# Oxygen loss in silicon: inferring $c_e$, $D$ and $c_p$ from a few readings

Interstitial oxygen in a silicon crystal diffuses to a fixed number of oxide precipitates. As they grow, they drain the matrix that feeds them, and their growth slows down. This is soft impingement, described by the Wert–Zener and Ham law. This page derives the law, inverts it for one data set and carries the errors through.

## The data

A crystal is cut into specimens, which are annealed at one temperature for different times $t$. The readings below were made up for this exercise and rounded as data are. The inferred values therefore belong to the exercise and are not reference data for silicon.

| Reading | Time (s) | Interstitial oxygen (cm$^{-3}$) |
|---|---|---|
| $c_0$ | 0 | 8.00 × 10¹⁷ |
| $c_1$ | 6 × 10⁴ | 6.55 × 10¹⁷ |
| $c_h$ (held back as a check) | 1.2 × 10⁵ | 4.86 × 10¹⁷ |
| $c_2$ | 2.4 × 10⁵ | 2.92 × 10¹⁷ |

Each concentration has a standard uncertainty $u_c$ of 3 × 10¹⁵ cm$^{-3}$. Two more readings come from the specimen annealed for $t_2$:

- precipitate number density $N$: 10¹⁰ cm$^{-3}$, standard uncertainty 5 × 10⁸ cm$^{-3}$;
- precipitate radius $R_2$: 64 nm, standard uncertainty 1 nm.

All errors are taken as independent, and the times as free of error. Wanted are the matrix concentration $c_e$ in equilibrium with the precipitates, the oxygen diffusivity $D$, and the number $c_p$ of oxygen atoms per volume of precipitate.

## Premises

1. The precipitates are equal spheres. They start at $t=0$ with radius $R=0$, and $N$ stays fixed.
2. The matrix next to a precipitate has the concentration $c_e$, independent of $R$.
3. $D$, $c_e$ and $c_p$ are constant.
4. The diffusion field around each sphere is quasi-steady, and its far-field value is the mean matrix concentration $c(t)$.
5. The precipitate volume fraction is neglected against 1, and the matrix concentration against $c_p$.

## The growth law

The quasi-steady field around one sphere is

$$c(r)=c-(c-c_e)\frac{R}{r}.$$

Its gradient at $r=R$ is $(c-c_e)/R$. The oxygen arriving there builds new precipitate:

$$c_p\frac{dR}{dt}=\frac{D(c-c_e)}{R}.$$

Let $S=c_0-c_e$ be the initial supersaturation, $\Omega_0=S/c_p$, and $R_f$ the final radius. Conservation of oxygen gives

$$c_0-c=\frac{4\pi}{3}NR^3c_p,\qquad S=\frac{4\pi}{3}NR_f^3c_p.$$

With $y=R/R_f$, the transformed fraction is therefore $X=(c_0-c)/S=y^3$, and the remaining supersaturation is $c-c_e=S(1-y^3)$. The growth equation becomes

$$\frac{y\,dy}{1-y^3}=\frac{D\Omega_0}{R_f^2}\,dt.$$

Partial fractions give

$$\frac{y}{1-y^3}=\frac13\left[\frac1{1-y}+\frac{y-1}{1+y+y^2}\right],$$

and integration from $y=0$ yields

$$\frac16\ln\frac{1+y+y^2}{(1-y)^2}-\frac1{\sqrt3}\left[\arctan\frac{2y+1}{\sqrt3}-\frac{\pi}{6}\right]=\frac{D\Omega_0t}{R_f^2}.$$

Since $\Omega_0=\frac{4\pi}{3}NR_f^3$, it is convenient to multiply by 3. Call three times the left-hand side $g$. Then

$$g=kt,\qquad k=\frac{3D\Omega_0}{R_f^2}=4\pi NR_fD.$$

### The two ends of the curve

For small $y$ the integral gives $g\to\frac32y^2$, so

$$X\to\left(\tfrac23kt\right)^{3/2}.$$

For the late stage, exponentiate $g=kt$ and multiply by $1-y^3$:

$$1-X=(1+y+y^2)^{3/2}\exp\left\{-\sqrt3\left[\arctan\frac{2y+1}{\sqrt3}-\frac\pi6\right]\right\}e^{-kt}.$$

As $y\to1$ this becomes

$$1-X\to 3\sqrt3\,e^{-\pi/(2\sqrt3)}\,e^{-4\pi NR_fDt},$$

with a prefactor of 2.10.

The early law also shows what early readings cannot tell. There $c_0-c=SX$ depends on the product $Sk^{3/2}$, so readings confined to that limit do not separate $S$ from $k$. At least one reading has to feel the depletion.

## Inversion

### Step 1: find $S$ and $k$

Define the measured losses $A_1=c_0-c_1$ and $A_2=c_0-c_2$. Regard $g$ as a function of $X$. The two conditions are $g(A_1/S)=kt_1$ and $g(A_2/S)=kt_2$. Division removes $k$:

$$\frac{g(A_2/S)}{g(A_1/S)}=\frac{t_2}{t_1}.$$

Is there one solution? Expanding the integrand in powers of $y^3$ and integrating gives

$$g(X)=\sum_{n=0}^{\infty}\frac{X^{n+2/3}}{n+2/3}.$$

The logarithmic slope

$$L(X)=\frac{d\ln g}{d\ln X}=\frac{X^{2/3}}{(1-X)\,g}$$

is thus a weighted mean of the exponents $n+\frac23$, with the terms of the series as weights. Its derivative with respect to $\ln X$ is the variance of those exponents, which is positive. Hence $L$ rises with $X$, starting from $\frac23$.

Write $L_1$ and $L_2$ for the slopes at the two readings. The left-hand side of the ratio equation has the logarithmic slope $-(L_2-L_1)<0$ with respect to $S$. It falls from infinity at $S\to A_2$ to $(A_2/A_1)^{2/3}$ at $S\to\infty$. There is one solution if $t_2/t_1$ exceeds that lower limit. Here the time ratio is 4.00, and the limit is 2.31.

Solving numerically gives:

- $X_1$ = 0.244 and $X_2$ = 0.854;
- $S$ = 5.95 × 10¹⁷ cm$^{-3}$;
- $c_e=c_0-S$ = 2.05 × 10¹⁷ cm$^{-3}$;
- $k=g(X_2)/t_2$ = 1.09 × 10⁻⁵ s$^{-1}$.

Neither $N$ nor $R_2$ has entered so far.

### Step 2: find $D$ and $c_p$

The radius was measured before growth ended, so $R_f=R_2/y_2$ with $y_2=X_2^{1/3}$. This gives $R_f$ = 67.5 nm. Then

$$D=\frac{k}{4\pi NR_f}=\frac{k\,y_2}{4\pi NR_2},\qquad c_p=\frac{3A_2}{4\pi NR_2^3}.$$

The values are $D$ = 1.28 × 10⁻¹¹ cm$^2$/s and $c_p$ = 4.63 × 10²² cm$^{-3}$.

The result is consistent with premise 5: the ratio $c_0/c_p$ is 1.7 × 10⁻⁵, and the final volume fraction $S/c_p$ is 1.3 × 10⁻⁵.

## How the errors carry through

Let $\varepsilon_i=dA_i/A_i$, where $dA_i=dc_0-dc_i$. The error in $c_0$ enters both losses, so $\varepsilon_1$ and $\varepsilon_2$ are correlated. The way to handle this is to return to the independent readings before adding squares.

Differentiating $\ln g(A_i/S)=\ln(kt_i)$ gives two linear equations:

$$L_i(\varepsilon_i-d\ln S)=d\ln k,\qquad i=1,2.$$

With $\Delta=L_2-L_1$, their solution is

$$d\ln S=\frac{L_2\varepsilon_2-L_1\varepsilon_1}{\Delta},\qquad d\ln k=\frac{L_1L_2}{\Delta}(\varepsilon_1-\varepsilon_2).$$

The slopes are $L_1$ = 0.790 and $L_2$ = 2.35. The denominator $\Delta$ tells you how to choose times: if both readings lie in the early limit, both slopes tend to $\frac23$ and the error factors diverge.

### Error of $c_e$

From $dc_e=dc_0-S\,d\ln S$ and $A_i=SX_i$,

$$dc_e=K_0\,dc_0+K_1\,dc_1+K_2\,dc_2,$$

$$K_1=-\frac{L_1}{\Delta X_1},\qquad K_2=\frac{L_2}{\Delta X_2},\qquad K_0=1-K_1-K_2.$$

The coefficients are $K_0$ = 1.31, $K_1$ = −2.07 and $K_2$ = 1.76. They add up to 1, so a common offset of all concentration readings shifts $c_e$ by the same offset. For independent errors,

$$u(c_e)=u_c\sqrt{K_0^2+K_1^2+K_2^2},$$

which is 9.1 × 10¹⁵ cm$^{-3}$.

### Error of $D$

The factor $y_2$ in $D$ also depends on the fit. From $y_2^3=A_2/S$,

$$d\ln y_2=\frac{L_1}{3\Delta}(\varepsilon_1-\varepsilon_2).$$

Adding this to $d\ln k$ gives

$$d\ln D=m(\varepsilon_1-\varepsilon_2)-\frac{dR_2}{R_2}-\frac{dN}{N},\qquad m=\frac{L_1\left(L_2+\frac13\right)}{\Delta}.$$

In terms of the independent readings,

$$u^2(\varepsilon_1-\varepsilon_2)=u_c^2\left[\left(\frac1{A_1}-\frac1{A_2}\right)^2+\frac1{A_1^2}+\frac1{A_2^2}\right].$$

The contributions to the relative uncertainty of $D$ are:

| Source | Contribution (%) |
|---|---|
| oxygen readings | 3.5 |
| radius | 1.6 |
| number density | 5.0 |
| root of the sum of squares | 6.3 |

The number density contributes most.

### Error of $c_p$

Here the fit drops out:

$$d\ln c_p=\varepsilon_2-3\frac{dR_2}{R_2}-\frac{dN}{N}.$$

With $u(\varepsilon_2)=\sqrt2\,u_c/A_2$, the relative uncertainty is 6.9 %.

The errors of $D$ and $c_p$ are not independent of each other. A count that is too low makes both too large by the same factor. Their ratio does not contain $N$:

$$\frac{D}{c_p}=\frac{k\,y_2R_2^2}{3A_2}.$$

## Check against the reading held back

The solution for $S$ and $k$ satisfies both conditions $g(A_i/S)=kt_i$, so the fit leaves no residual at $t_1$ and $t_2$. The reading at $t_h$ did not enter the fit and is compared with its prediction. Solving $g(X_h)=kt_h$ predicts $c_0-SX_h$ = 4.85 × 10¹⁷ cm$^{-3}$, against the reading of 4.86 × 10¹⁷ cm$^{-3}$.

To judge the difference, let $A_h=SX_h$ be the predicted loss and $L_h$ the slope at $X_h$. Then $d\ln A_h=d\ln S+(d\ln k)/L_h$. Inserting the results above and returning to the readings, the predicted concentration changes by $W_0\,dc_0+W_1\,dc_1+W_2\,dc_2$, where

$$W_1=\frac{L_1}{\Delta}\left(\frac{L_2}{L_h}-1\right)\frac{A_h}{A_1},\qquad W_2=\frac{L_2}{\Delta}\left(1-\frac{L_1}{L_h}\right)\frac{A_h}{A_2},$$

and $W_0=1-W_1-W_2$. The held-back reading adds its own error. The standard uncertainty of the difference is therefore

$$u_c\sqrt{1+W_0^2+W_1^2+W_2^2},$$

or 5.3 × 10¹⁵ cm$^{-3}$. The difference is smaller than this, so the reading gives no reason to reject the model.

The held-back reading lies close to the fitted curve $c(t)$, which passes through the other three readings by construction. The curve is the full growth law with $S$ = 5.95 × 10¹⁷ cm$^{-3}$ and $k$ = 1.09 × 10⁻⁵ s$^{-1}$ held fixed. At the last reading it is still clearly above $c_e$, the level it approaches at long times.

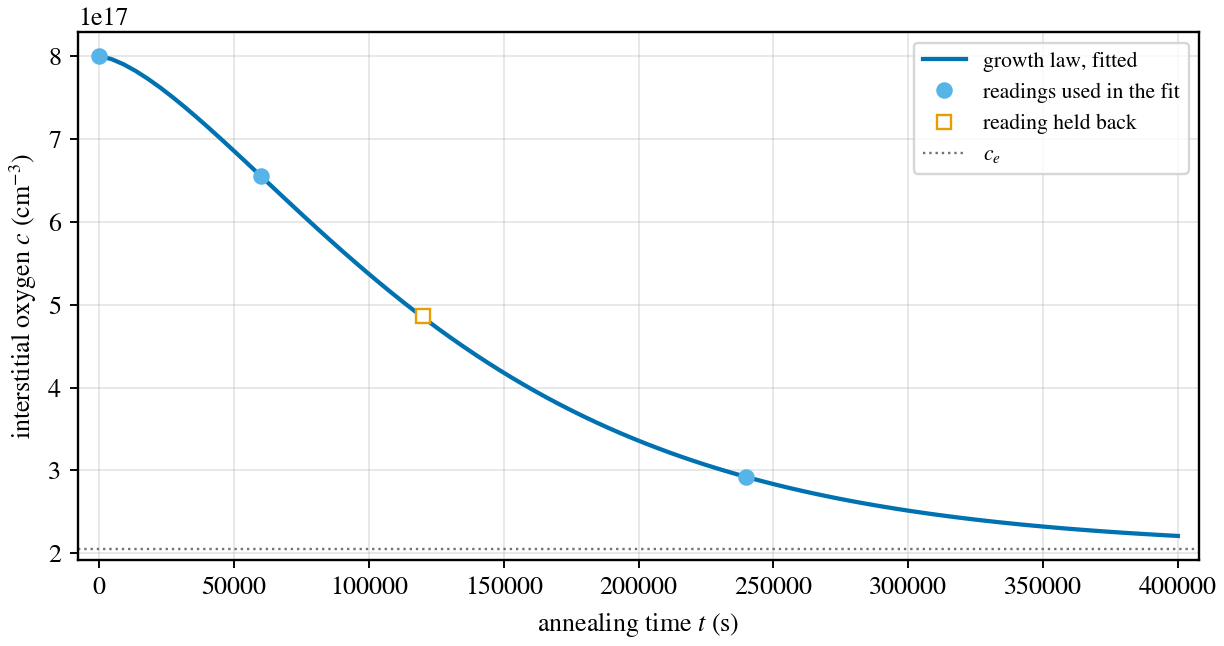

## Result

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $c_e$ (cm$^{-3}$) | 2.05 × 10¹⁷ | 9.1 × 10¹⁵ |
| $D$ (cm$^2$/s) | 1.28 × 10⁻¹¹ | 8.1 × 10⁻¹³ |
| $c_p$ (cm$^{-3}$) | 4.63 × 10²² | 3.2 × 10²¹ |

These values hold under the five premises, with errors propagated to first order.